\section{Threshold contribution of filled traps in a tubular channel}
\label{app:tube}

\subsection{Model, conventions and result}

A vertical memory string has a polysilicon channel in the form of a tube with outer radius $R$ and thickness $t$. The inner radius is $a=R-t$. A dielectric filler occupies $r<a$, the channel occupies $a<r<R$, the gate dielectric stack occupies $R<r<b$, and a metal gate surrounds the stack at $r=b$. Here $r$ is the distance from the axis and $\theta$ is the azimuth. The string is treated as long, so that no quantity depends on the coordinate along the axis.

The elementary charge $q$ is positive. A trap is neutral when empty and carries the charge $-q$ when it holds an electron. The traps have the volume density $N_t$, and at threshold every trap is filled with one electron. Threshold is the gate voltage at which the electrostatic potential at the outer channel surface, measured against the source, reaches a fixed value.

The threshold contribution $\Delta V$ of the traps is the difference between two gate voltages: that of the channel with filled traps and that of the same channel without traps. All other charges, mobile or fixed, are taken to have the same distribution in both cases, and the permittivities do not depend on the field. Poisson's equation is then linear, and the other charges cancel when the two potentials are subtracted. The offset between gate voltage and gate potential that stems from the work function cancels as well. The difference potential $u$ obeys
\begin{equation}
\nabla\cdot(\varepsilon\nabla u)=q\,n ,
\label{eq:poisson}
\end{equation}
where $n$ is the density of filled traps. The right-hand side is positive because the trap charge density is $-qn$. The gate is an equipotential, so $u=\Delta V$ at $r=b$. The threshold criterion requires $u=0$ at $r=R$.

The stack may consist of several coaxial layers, so its permittivity is a function $\varepsilon(r)$. Its capacitance per area of the outer channel surface, $C_{\rm ox}$, is given by
\begin{equation}
\frac{1}{C_{\rm ox}}=R\int_R^b\frac{dr}{r\,\varepsilon(r)} .
\label{eq:cox}
\end{equation}
This follows from a charge $\sigma$ per area on a conducting cylinder of radius $R$. The displacement in the stack is $\sigma R/r$, and the voltage across the stack is $\sigma/C_{\rm ox}$. For a single layer of permittivity $\varepsilon_{\rm ox}$ the integral gives $C_{\rm ox}=\varepsilon_{\rm ox}/[R\ln(b/R)]$.

The result to be derived is
\begin{equation}
\Delta V=\frac{qN_t t}{C_{\rm ox}}\left(1-\frac{t}{2R}\right).
\label{eq:result}
\end{equation}

\subsection{First derivation: radial integration}

Let the traps be spread uniformly over the channel, so that $n=N_t$ for $a<r<R$ and $n=0$ elsewhere. The potential $u$ then depends on $r$ alone, and Eq.~(\ref{eq:poisson}) becomes
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\,\varepsilon\,\frac{du}{dr}\right)=q\,n(r).
\label{eq:radial}
\end{equation}

In the filler the right-hand side vanishes, so $r\varepsilon\,du/dr$ is constant there. A nonzero constant would require a line charge on the axis. The model contains none, and the constant is zero. The difference field therefore vanishes throughout the filler.

No trap charge is placed on the interface at $r=a$ as a sheet, so $\varepsilon\,du/dr$ is continuous there. Let the channel have the constant permittivity $\varepsilon_s$. Integration of Eq.~(\ref{eq:radial}) from $a$ to a radius $r$ inside the channel gives
\begin{equation}
r\,\varepsilon_s\frac{du}{dr}=qN_t\int_a^r r'\,dr'=\frac{qN_t}{2}\left(r^2-a^2\right).
\label{eq:channel}
\end{equation}

The same continuity holds at $r=R$, and the stack contains no trap charge from the channel. Hence $r\varepsilon\,du/dr$ keeps the value it has reached at the outer surface:
\begin{equation}
r\,\varepsilon(r)\frac{du}{dr}=\frac{qN_t}{2}\left(R^2-a^2\right),\qquad R<r<b .
\label{eq:stack}
\end{equation}

Division by $r\varepsilon(r)$ and integration from $R$, where $u=0$, to $b$, where $u=\Delta V$, gives
\begin{equation}
\Delta V=\frac{qN_t}{2}\left(R^2-a^2\right)\int_R^b\frac{dr}{r\,\varepsilon(r)}
=\frac{qN_t\left(R^2-a^2\right)}{2R\,C_{\rm ox}} .
\label{eq:dv1}
\end{equation}
The second step uses Eq.~(\ref{eq:cox}). With $a=R-t$ the bracket is $R^2-a^2=t(2R-t)$, and Eq.~(\ref{eq:dv1}) turns into Eq.~(\ref{eq:result}). The sign is positive: negative charge in the channel has to be balanced by a more positive gate.

This route also yields the potential inside the channel. Integration of Eq.~(\ref{eq:channel}) with $u(R)=0$ gives
\begin{equation}
u(r)=-\frac{qN_t}{2\varepsilon_s}\left[\frac{R^2-r^2}{2}-a^2\ln\frac{R}{r}\right],\qquad a<r<R .
\label{eq:inside}
\end{equation}
The inner surface thus lies below the outer surface by the potential
\begin{equation}
\delta=-u(a)=\frac{qN_t}{2\varepsilon_s}\left[\frac{R^2-a^2}{2}-a^2\ln\frac{R}{a}\right].
\label{eq:delta}
\end{equation}

\subsection{Second derivation: Green's identity with a weighting function}

The second route does not solve for the potential of the traps. It uses a weighting function $w(r)$, the potential that would exist if the whole cylinder $r\le R$ were held at unit potential and the gate were grounded:
\begin{equation}
w(r)=
\begin{cases}
1, & r\le R,\\[4pt]
\displaystyle R\,C_{\rm ox}\int_r^b\frac{ds}{s\,\varepsilon(s)}, & R<r\le b .
\end{cases}
\label{eq:w}
\end{equation}
By Eq.~(\ref{eq:cox}) the second line equals 1 at $r=R$, so $w$ is continuous. It vanishes at $r=b$. Its derivative in the stack is
\begin{equation}
\frac{dw}{dr}=-\frac{R\,C_{\rm ox}}{r\,\varepsilon(r)} .
\label{eq:dw}
\end{equation}

The density of filled traps may now be any function $n(r,\theta)$ inside the channel. Multiply Eq.~(\ref{eq:poisson}) by $w$ and integrate over the cross-section $r<b$. Green's first identity moves one derivative from $u$ to $w$:
\begin{equation}
q\int w\,n\,dA=\oint_{r=b} w\,\varepsilon\,\frac{\partial u}{\partial r}\,dl-\int \varepsilon\,\nabla w\cdot\nabla u\,dA .
\label{eq:green}
\end{equation}
Contributions from the internal interfaces cancel, because $w$ and the normal component of $\varepsilon\nabla u$ are continuous across them. The boundary term vanishes because $w=0$ at the gate. In the last integral the region $r<R$ drops out because $\nabla w=0$ there. On the left-hand side $w=1$ wherever there are traps.

Insertion of Eq.~(\ref{eq:dw}) into the remaining integral, with $dA=r\,dr\,d\theta$, removes both the permittivity and the factor $r$:
\begin{equation}
q\int n\,dA=R\,C_{\rm ox}\int_0^{2\pi}\!d\theta\int_R^b\frac{\partial u}{\partial r}\,dr
=2\pi R\,C_{\rm ox}\left[\Delta V-\bar u(R)\right].
\label{eq:mean}
\end{equation}
Here $\bar u(R)$ is the azimuthal mean of $u$ over the outer channel surface. The threshold criterion for this route is that the mean surface potential has its fixed value, so $\bar u(R)=0$. With the number of filled traps per unit length of string, $N_L=\int n\,dA$, the result is
\begin{equation}
\Delta V=\frac{q\,N_L}{2\pi R\,C_{\rm ox}} .
\label{eq:dv2}
\end{equation}

For a uniform density in the tube, $N_L$ is $N_t$ times the area of the ring:
\begin{equation}
N_L=\pi N_t\left[R^2-(R-t)^2\right]=2\pi R\,N_t\,t\left(1-\frac{t}{2R}\right).
\label{eq:nl}
\end{equation}
Substitution into Eq.~(\ref{eq:dv2}) gives Eq.~(\ref{eq:result}) again. Since $w=1$ throughout the channel, a filled trap near the inner surface contributes as much to $\Delta V$ as one near the outer surface.

\subsection{Comparison with a solid pillar}

A solid pillar corresponds to $t=R$, for which Eq.~(\ref{eq:result}) gives
\begin{equation}
\Delta V_{\rm solid}=\frac{qN_tR}{2C_{\rm ox}} .
\label{eq:solid}
\end{equation}
For equal $R$, $N_t$ and $C_{\rm ox}$, the tube lowers the trap contribution by
\begin{equation}
\Delta V_{\rm solid}-\Delta V=\frac{qN_t(R-t)^2}{2R\,C_{\rm ox}} .
\label{eq:reduction}
\end{equation}
The relative reduction is $(1-t/R)^2$, the share of the pillar's cross-section that the filler takes up. The threshold voltage itself falls by the amount in Eq.~(\ref{eq:reduction}) if the tube and the pillar have the same threshold without traps.

Consider a tube with $R=40$~nm and $t=10$~nm. The factor $1-t/(2R)$ is 0.875, and the relative reduction is 56.2\,\%. These two values follow from the geometry. Voltages require further parameters, and the following ones are assumed: a trap density of 0.001~nm$^{-3}$ and a single-layer gate dielectric with a thickness of 15~nm and a relative permittivity of 4. They give $C_{\rm ox}=2.78$~fF/$\mu$m$^2$. In this model the traps contribute 0.504~V to the threshold of the tube and 1.15~V to that of the solid pillar. The reduction is 0.648~V.

At fixed $R$ the derivative of Eq.~(\ref{eq:result}) with respect to thickness is $qN_t(1-t/R)/C_{\rm ox}$. It is positive for $t<R$, so each decrease in thickness lowers the contribution. In the model, a tube that is 1~nm thicker has a trap contribution higher by 42.5~mV.

\subsection{What each route assumes}

\paragraph{Both routes.} Both derivations take a long string, a round outer channel surface, a coaxial gate, and a stack whose permittivity depends on $r$ alone. Both take the other charges to be unchanged by the presence of the traps. Equation~(\ref{eq:result}) further requires a uniform trap density and complete filling. If some traps stay empty, $N_L$ in Eq.~(\ref{eq:dv2}) counts the filled ones, and $\Delta V$ is smaller than Eq.~(\ref{eq:result}) states.

\paragraph{Radial integration.} The first route assumes that the trap charge, the channel and the filler are all symmetric about the axis. In return it gives the potential at each radius, and the surface potential is the same at every azimuth. It can therefore treat a different threshold criterion. Suppose that the potential at the inner surface, instead of the outer one, must reach a fixed value. Adding the constant $\delta$ to $u$ makes the difference potential vanish at $r=a$ and raises the gate voltage by $\delta$. The contribution becomes $\Delta V+\delta$. For the model tube with an assumed relative channel permittivity of 12, Eq.~(\ref{eq:delta}) gives $\delta=0.0687$~V. For the solid pillar, the limit $a\to0$ gives $\delta=qN_tR^2/(4\varepsilon_s)$, which is 0.603~V. The reduction obtained with the inner criterion is thus 1.18~V, larger than with the outer one.

The gap between the two curves in the figure, which equals $\delta$, widens as the channel becomes thicker. Plotted are the trap contributions for the outer and the inner criterion against $t$, at fixed $R=40$~nm, a trap density of 0.001~nm$^{-3}$, a gate dielectric with a thickness of 15~nm and a relative permittivity of 4, and a relative channel permittivity of 12. Both contributions rise with thickness, and the vertical line marks the model tube.

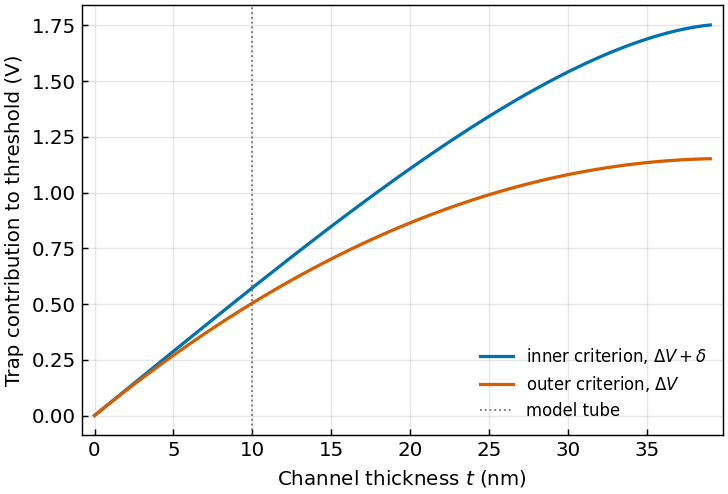

\paragraph{Green's identity.} The second route needs no symmetry of the trap charge inside the cylinder $r<R$. The hole may be off-centre, the traps may be concentrated at grain boundaries that run parallel to the axis, and the permittivities of channel and filler may vary over the cross-section. Equation~(\ref{eq:dv2}) holds in each of these cases with the appropriate $N_L$. The price is a criterion based on the azimuthal mean of the surface potential. The route gives neither the variation of that potential around the circumference nor the potential inside the channel. When the trap charge and the permittivities are symmetric about the axis, the mean equals the local value, and the two criteria coincide.